HEAT HOPPING BETWEEN TWO LOCALISED MODES: SOLUTION KEY

Problem. A model porous-silica interlayer dielectric contains localised vibrational modes (locons) in pairs. The locons of a pair have angular frequencies ω₁ < ω₂ and sit a distance R apart. Find (a) the hop rate w, (b) the heat conductivity κ due to hopping, and (c) the damping of sound by the same coupling.

Premises
• Each locon belongs to one pair. There are n_loc locons per volume, and the pairs are randomly oriented.
• Longitudinal phonons have speed v in a medium of density ρ. Their band contains Ω = ω₂ − ω₁ and ends below ω₁.
• The cubic coupling is H′ = γħ√(ω₁ω₂) e (a₁ + a₁†)(a₂ + a₂†), where e is the volume strain at the pair's midpoint and γ is dimensionless. It is weak enough for the golden rule.
• Each locon is held at the temperature of its own place, and the phonons at that of the midpoint. The contacts that do this carry no heat between places.

Assumed parameters: ω₁ = 6 ps⁻¹, ω₂ = 9 ps⁻¹, γ = 5, ρ = 1200 kg/m³, v = 2500 m/s, R = 1 nm, n_loc = 1 nm⁻³.

(a) Hop rate

Energy conservation and the band edge leave one process and its reverse: phonon Ω + locon 1 ↔ locon 2. A phonon mode in volume V has squared strain amplitude (Ω/v)² ħ/(2ρVΩ), and the density of modes in energy is VΩ²/(2π²v³ħ). The golden rule therefore gives the rate constant

Γ = γ²ħω₁ω₂Ω³/(2πρv⁵).

With Bose occupations N₁, N₂ and n of the two locons and the phonon, the net rate of hops 1 → 2 is

J = Γ[N₁n(N₂ + 1) − (N₁ + 1)(n + 1)N₂].

At a common temperature T the two terms are equal. Write x₁ = ħω₁/k_BT, x₂ = ħω₂/k_BT and x = ħΩ/k_BT. Since x₁ + x = x₂, each term equals

F = Γ / [8 sinh(x₁/2) sinh(x₂/2) sinh(x/2)].

Now let locon 1 be at T + θ/2, locon 2 at T − θ/2 and the phonons at T. To first order in θ,

J = F ħω̄θ/(k_BT²), with ω̄ = (ω₁ + ω₂)/2.

One hop removes ħω₁ at −R/2, removes ħΩ at the midpoint and adds ħω₂ at +R/2. The energy dipole grows by ħω̄R, so the hop carries ħω̄ over the distance R. The thermal conductance of the pair is K = ħω̄J/θ. Defining w = K/k_B gives

w = F(ħω̄/k_BT)² = w_lin r,

w_lin = γ²Ω²ω̄² k_BT/(2πρv⁵),

r = (x₁/2)(x₂/2)(x/2) / [sinh(x₁/2) sinh(x₂/2) sinh(x/2)].

Each factor u/sinh u in r rises to 1 as T grows. Hence w approaches w_lin, which is proportional to γ²k_BT and contains no ħ.

(b) Conductivity

A pair at angle φ to the temperature gradient sees a temperature difference proportional to R cos φ, and its contribution to the current along the gradient brings a second factor R cos φ. The average of cos²φ is 1/3 and there are n_loc/2 pairs per volume, so

κ = (n_loc/2)(R²/3)K = n_loc k_B R² w/6.

Numbers for the model:

T = 20 K: w = 2.32 ns⁻¹, w_lin = 4.75 ns⁻¹, r = 0.489
T = 60 K: w = 13.1 ns⁻¹, w_lin = 14.2 ns⁻¹, r = 0.919
T = 300 K: w = 71.0 ns⁻¹, w_lin = 71.2 ns⁻¹, r = 0.9966

At 300 K the conductivity is κ = 1.63 × 10⁻⁴ W/(m K).

Comparison with the general statement. Random hops of length R at rate w give a diffusivity R²w/6. Multiplied by the classical heat capacity n_loc k_B, this is the κ found above. The general law takes w ∝ γ²k_BT; the pair adds the factor r. At k_BT = ħω₂, r = 0.938, and it is closer to 1 at every higher temperature. At 300 K the pair's conductivity lies within 1 per cent of the linear law.

The hop rate w is plotted against temperature together with the linear law w_lin, for fixed ω₁ = 6 ps⁻¹, ω₂ = 9 ps⁻¹, γ = 5, ρ = 1200 kg/m³ and v = 2500 m/s. At low temperature w falls well below the straight line, and it closes in on that line as T rises. The vertical line marks k_BT = ħω₂, which is reached at 68.7 K.

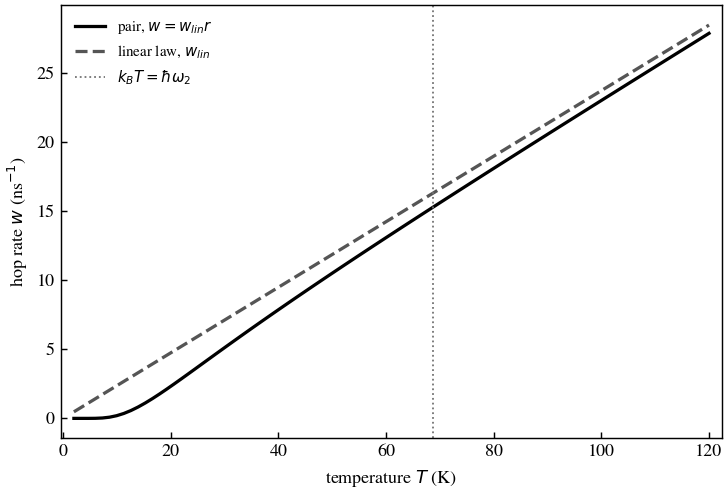

(c) Damping of sound

Keep ω₁ fixed, but let the differences ω₂ − ω₁ be spread evenly from 0 to an assumed B = 5 ps⁻¹. There are then P = n_loc/(2B) pairs per volume and per unit angular frequency. With the locons held at T, the excess number of phonons at ω < B decays at the rate

1/τ = πγ²ħω₁ω₂ωP(N₁ − N₂)/(ρv²), with ω₂ = ω₁ + ω.

For k_BT well above ħω₂, N₁ − N₂ tends to k_BTω/(ħω₁ω₂), and therefore

1/τ = πγ²P k_BT ω²/(ρv²).

The vertex that makes κ linear in T thus damps sound as ω²T. For an assumed ω = 0.5 ps⁻¹ at 300 K, this high-temperature formula gives 1/τ = 1.08 ns⁻¹.

Answer. For k_BT well above ħω₂:
w = γ²Ω²ω̄²k_BT/(2πρv⁵)
κ = n_loc k_B R² w/6 ∝ T
1/τ ∝ ω²T, for evenly spread frequency differences.